Light lifts an electron into the conduction band of a p-type silicon wafer whose traps are nearly empty. The wafer is a model, and the electron is typical: its total free time, number of captures and stay per trap are average, where real electrons scatter widely. Follow it in (a) from the generation line to the right.

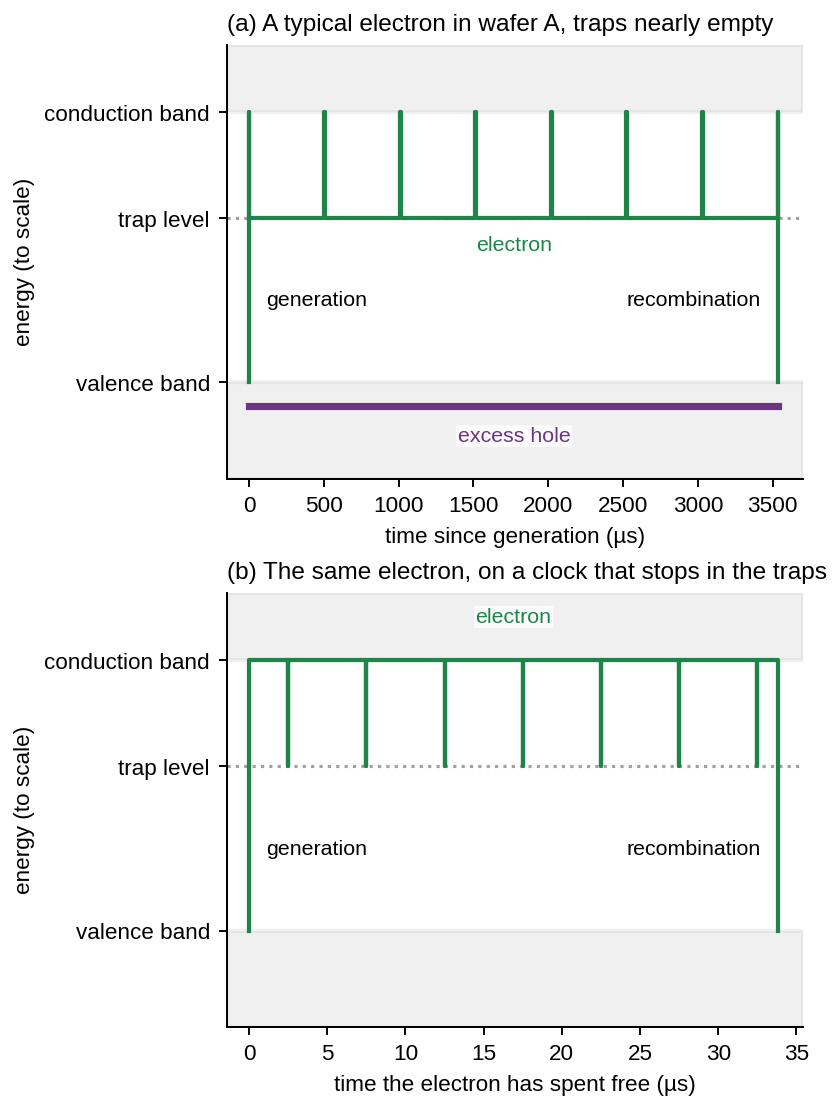

Almost the whole path lies on the trap level. The free intervals are so short that each return to the conduction band shrinks to a spike. Panel (b) stops the clock during every stay in a trap, and the same history becomes a life in the conduction band with brief dips.

The end of the path shows which clock governs recombination. In (a) the last release and the final fall share one vertical line. In (b) they separate: after the last dip there is a short free stretch, and the fall starts from the conduction band. These traps hardly ever capture holes, so a trapped electron is safe. While free, it runs the same risk per microsecond, in the bulk and at the surfaces, as in a wafer without traps. The true lifetime $\tau$ is therefore the length of the path in (b).

A photoconductance measurement uses both clocks. The trapped electron cannot conduct, but its charge keeps an excess hole in the valence band, and that hole conducts for the full length $t_h$ of the purple bar. Under steady light, each generated pair contributes in proportion to mobility times time spent mobile. The instrument assumes equal times for both carriers and so reports

$$\tau_{\rm app}=\frac{\mu_n\tau+\mu_p t_h}{\mu_n+\mu_p}.$$

Here the electron mobility $\mu_n$ is three times the hole mobility $\mu_p$, so the weights are 3/4 and 1/4. Read $\tau$ from the end of (b) and $t_h$ from (a): the result is about 900 µs, more than 25 times $\tau$. (The drawing rounds the mean number of captures up to a whole number; the exact mean gives 879 µs.) Nearly all of this reading comes from the hole, waiting while its electron is stored. It says nothing good about the surfaces.